Lecturer: An iridium-coated zone plate of diameter D = 96 µm and outermost zone width w = 30 nm focuses X-rays of photon energy E₀ = 1.2 keV onto copper features in a chip, which is scanned through the focus. Two sources are available, each with a flat spectrum centred on E₀. Source A has a full width ΔE = 0.6 eV, and source B has ΔE = 6 eV. Find:

(a) the number of zones N and the first-order focal length f;
(b) the Rayleigh resolution;
(c) the largest bandwidth that keeps the chromatic blur within the diffraction limit;
(d) the loss of peak intensity with each source, and the largest plate with the same w that meets the limit of (c) with source B.

Student: You have given no optical constants for the iridium. How can the problem be solved without them?

Lecturer: We use a model in which they cancel. The plate is a thin circular mask without a central stop, lit along its axis by a scalar plane wave of unit amplitude. Its complex amplitude transmission is t₁ in the odd zones, a different value t₂ in the even zones, and zero outside the rim. Every ring counts as a zone, so one period contains two zones. The iridium enters through t₁ and t₂, which we take as constant across the band.

We calculate the spot formed by the first diffraction order, for N ≫ 1 and in the small-aperture limit D ≪ f. Different photon energies add in intensity. Each copper feature is treated as a point whose fluorescence signal is proportional to the local intensity, with the same factor throughout the band.

Student: Then start with (a). What fixes the radii of the zones?

Lecturer: The wavelength at the centre of the band is

λ₀ = hc/E₀ = (1.2398 keV nm)/(1.2 keV) = 1.033 nm.

The path to the focus must grow by half a wavelength from one zone boundary to the next. The radius rₙ of boundary n therefore obeys

√(f² + rₙ²) − f = nλ₀/2.

Move f to the right and square:

rₙ² = nλ₀f + n²λ₀²/4.

At small aperture we drop the second term, so r² increases by λ₀f across each zone. The outermost zone runs from D/2 − w to D/2, which gives

λ₀f = (D/2)² − (D/2 − w)² = w(D − w).

For w ≪ D this becomes

f = Dw/λ₀.

At the rim, (D/2)² = Nλ₀f = NDw, and so

N = D/(4w).

With our data,

N = (96 µm)/(4 × 30 nm) = 800,

f = (96 µm)(30 nm)/(1.033 nm) = 2.79 mm.

The numerical aperture is NA = D/(2f) = λ₀/(2w) = 0.0172.

Student: You dropped two terms on the way. The path is millimetres long and the wavelength is about a nanometre, so a small relative error could ruin the phase.

Lecturer: We can calculate both. From here on, define the plate by rₙ² = nDw. Its last zone then has the width

D/2 − √(D²/4 − Dw) = 30.01 nm,

which exceeds the nominal w by a fraction of about 1/(4N). That accounts for replacing D − w by D. For the phase, expand the path from radius r:

√(f² + r²) − f = r²/(2f) − r⁴/(8f³) + …

The small-aperture limit keeps the first term. The second is largest at the rim, where r² = Nλ₀f, and its size there is

N²λ₀²/(8f) = 0.0306 nm = 0.0297 λ₀.

In (c) we shall allow a quarter of a wavelength for the chromatic error. This term is less than an eighth of that allowance.

Student: For (b) I could quote the Airy pattern of a lens. But a set of rings is not a lens, and I do not see why it should have the same pattern.

Lecturer: Use the variable s = r²/(Dw). It runs from 0 to N, and zone n occupies n − 1 < s < n. Inside the rim the transmission t has period 2 in s, so it has the Fourier series

t = Σ cₘ exp(−iπms), with cₘ = ½ ∫₀² t exp(iπms) ds,

where m runs over all integers. For m = 1 the odd zone contributes it₁/π and the even zone contributes −it₂/π, so

c₁ = i(t₁ − t₂)/π.

With the time dependence exp(−iωt), a thin lens of focal length F multiplies the wave by exp(−iπr²/(λF)). Compare this with exp(−iπmr²/(Dw)). Each term with m ≠ 0 acts as a lens of focal length Dw/(mλ) that fills the whole aperture. The first order is the term m = 1, and at λ₀ its focal length is the f of part (a).

Student: That identifies the focus. I still want to see its width.

Lecturer: At a distance z behind the plate and a distance ρ from the axis, the Fresnel diffraction integral gives, apart from a phase factor,

U = [2π/(λz)] ∫ t exp(iπr²/(λz)) J₀(2πrρ/(λz)) r dr,

with r running from 0 to D/2. Here J₀, and J₁ below, are Bessel functions of the first kind. Insert the first-order term c₁ exp(−iπs) for t, and set λ = λ₀ and z = f, so that λz = Dw. The two quadratic phases cancel. Since yJ₀(y) is the derivative of yJ₁(y), the remaining integral gives

U = πNc₁ · 2J₁(v)/v, with v = πρ/w.

This is the Airy amplitude. Its peak intensity, in units of the incident intensity, is

I₀ = π²N²|c₁|² = N²|t₁ − t₂|².

The coating sets the brightness through |t₁ − t₂|² and drops out of the shape.

Rayleigh's criterion calls two equal points resolved when the peak of one pattern falls on the first zero of the other. The first positive zero of J₁ is v₁ = 3.832, so the resolution is

δ = (v₁/π)w = 1.22 w = 1.22 × 30 nm = 36.6 nm.

In a scan across two such points their signals add. Midway between them the signal is 2[2J₁(v₁/2)/(v₁/2)]² = 0.735 times its value on either point.

Student: The wavelength has disappeared. Surely a shorter wavelength resolves finer detail?

Lecturer: It does at a fixed numerical aperture, since the same result can be written δ = 0.610 λ₀/NA. For a given plate, however, NA = λ/(2w). Halving the wavelength doubles the focal length and halves the numerical aperture, and the two changes cancel in δ.

Student: Then every energy in the band makes a spot of the same size. Why should the bandwidth matter at all in (c)?

Lecturer: Because each energy makes that spot in its own plane, while the specimen stays at z = f. Write E = E₀(1 + ε), with |ε| ≪ 1. Then λ = λ₀/(1 + ε), and the focal length is f(1 + ε). In the plane z = f the Fresnel phase is

πr²/(λf) = π(1 + ε)s,

whereas the first-order term supplies −πs. A phase πεs remains. It is zero at the centre and reaches πNε at the rim.

We now need a convention for "within the diffraction limit". Take the quarter-wave criterion: for every energy in the band, the remaining phase at the rim must not exceed π/2 in magnitude. Then

πN|ε| ≤ π/2, or |ε| ≤ 1/(2N).

Student: So the bandwidth is 1/(2N)? I expected 1/N.

Lecturer: That is the allowed excursion to either side of E₀. The full width is twice as large:

ΔE/E₀ ≤ 1/N = 0.00125.

To first order in ε, the relative wavelength spread Δλ/λ₀ has the same value. For our plate,

ΔE ≤ E₀/N = (1.2 keV)/800 = 1.50 eV.

Source A meets this limit and source B does not.

Student: You imposed a condition on a phase, but the question asks about blur. I want to compare a length with δ.

Lecturer: At the edge of the allowed band the focus is displaced by

Δz = f/(2N) = 2w²/λ₀ = 2(30 nm)²/(1.033 nm) = 1.74 µm.

To first order in ε, a ray from the rim then misses the axis in the specimen plane by

NA · Δz = [λ₀/(2w)](2w²/λ₀) = w = 30 nm.

The geometrical blur circle thus has radius w and lies inside the first dark ring, whose radius is 1.22 w.

We can also find what the displacement does to the peak. On the axis J₀ = 1, and r dr = Dw ds/2, so the Fresnel integral becomes

U = π(1 + ε)c₁ ∫ exp(iπεs) ds,

with s running from 0 to N. For |ε| ≪ 1 we replace the prefactor 1 + ε by 1, but keep ε in the phase, where it is multiplied by values of s up to N. The intensity on the axis, divided by I₀, is then

S = (sin x/x)², with x = πNε/2.

At the edge of the allowed band x = π/4, so S = 8/π² = 0.811. The first zero of S comes at |ε| = 2/N.

Student: All of this rests on one term of a Fourier series. Would the other orders change the dependence on ε?

Lecturer: Check it on the axis for a plate with t₁ = 1 and t₂ = 0 by adding the zones directly, which includes every order. The Fresnel integral over one open zone has modulus 2cos(πε/2). Successive open zones differ in phase by 2πε, apart from whole turns. For even N there are N/2 of them, and the geometric series gives

|U|² = 4cos²(πε/2) sin²(πNε/2)/sin²(πε) = sin²(πNε/2)/sin²(πε/2).

For |ε| ≪ 1 the last denominator becomes (πε/2)², and |U|² becomes N²S. This is the first-order result, because I₀ = N² for such a plate. At the edge of our allowed band the direct sum gives |U|²/N² = 0.8106, and 8/π² is 0.8106.

Student: For (d), though, the edge of the band is the worst case. Most of the photons lie closer to E₀.

Lecturer: So we average over the flat spectrum. As ε runs between ±ΔE/(2E₀), x runs between −a and a, where

a = πNΔE/(4E₀).

S is even in x. Integrating by parts, with 2 sin x cos x = sin 2x, gives

⟨S⟩ = (1/a) ∫₀ᵃ (sin x/x)² dx = [Si(2a) − (sin²a)/a]/a,

where the sine integral Si(y) is the integral of (sin u)/u from 0 to y.

Student: A lower peak could mean a dimmer spot of the same size. How do you know that it is wider?

Lecturer: At every energy in the band the first order carries the power P = |c₁|²πD²/4 per unit incident intensity, and by Parseval's theorem Fresnel propagation conserves it. Light missing from the axis must therefore appear elsewhere in the specimen plane. To measure the spreading, define an equivalent diameter d as that of a uniform disc carrying the power P at the actual on-axis intensity:

(πd²/4) I₀⟨S⟩ = P.

With I₀ = π²N²|c₁|² and N = D/(4w), the coating cancels again:

d = 4w/(π√⟨S⟩).

For monochromatic light ⟨S⟩ = 1 and d = 38.2 nm. This diameter is a different measure from the Rayleigh separation δ, so we compare the following values with that one.

Source A, ΔE = 0.6 eV: a = 0.314, ⟨S⟩ = 0.989, d = 38.4 nm.
At the limit, ΔE = 1.50 eV: a = 0.785, ⟨S⟩ = 0.935, d = 39.5 nm.
Source B, ΔE = 6 eV: a = 3.14, ⟨S⟩ = 0.451, d = 56.9 nm.

Relative to monochromatic light of the same incident intensity, the peak falls by 1.1 percent with source A and by 55 percent with source B.

Student: At the limit the spot is wider by just 3.4 percent, and nothing abrupt happens there. Is 1/N really a threshold?

Lecturer: The loss sets in smoothly, as ⟨S⟩ = 1 − a²/9 + … shows. The numerical coefficient in ΔE/E₀ ≤ 1/N comes from the quarter-wave convention, and another tolerance would give another coefficient. The proportionality to 1/N holds for any fixed tolerance on ⟨S⟩, because N and ΔE enter ⟨S⟩ through the single product NΔE/E₀. That is the meaning of a required bandwidth of about 1/N.

The bend in ⟨S⟩, plotted against ΔE at E₀ = 1.2 keV, moves to 4 times the bandwidth when N drops from 800 to 200, with each curve measured against its own plate's monochromatic peak. Our plate crosses the quarter-wave level ⟨S⟩ = 0.935 at 1.50 eV, between the two sources, and has fallen to 0.451 at source B. The plate with fewer zones stays above that level up to 6 eV.

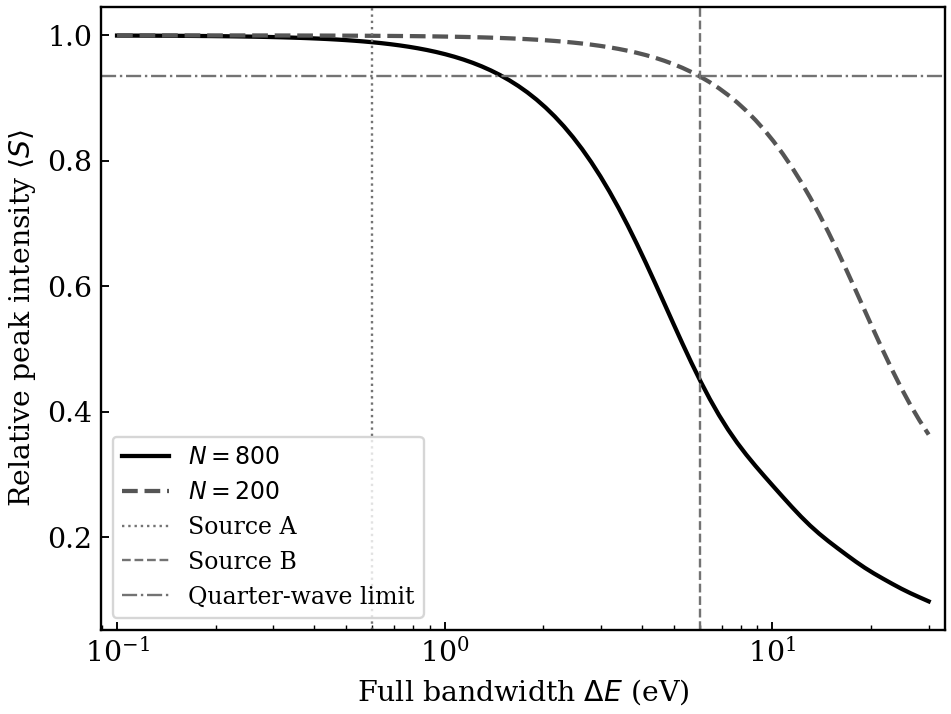

Student: Then for source B I should reduce N and keep w, which leaves the monochromatic resolution unchanged.

Lecturer: Yes. The largest plate that meets the limit has

N′ = E₀/ΔE = (1.2 keV)/(6 eV) = 200 zones,

D′ = 4wN′ = 4 × 30 nm × 200 = 24 µm,

f′ = D′w/λ₀ = 0.697 mm.

Student: Its ⟨S⟩ rises from 0.451 to 0.935. Does the smaller plate also give the brighter spot?

Lecturer: No, because I₀ is proportional to N². With the same illumination and coating, the peak intensity changes by the factor

(N′/N)² × 0.935/0.451 = 0.129,

and the first-order power changes by the factor (D′/D)² = 0.0625. With source B, the smaller plate narrows the equivalent diameter from 56.9 nm to 39.5 nm at the cost of that light and of a shorter focal length. With source A, the original plate of 800 zones already meets the bandwidth limit of 1.50 eV, with a focal length of 2.79 mm and a diffraction-limited Rayleigh resolution of 36.6 nm.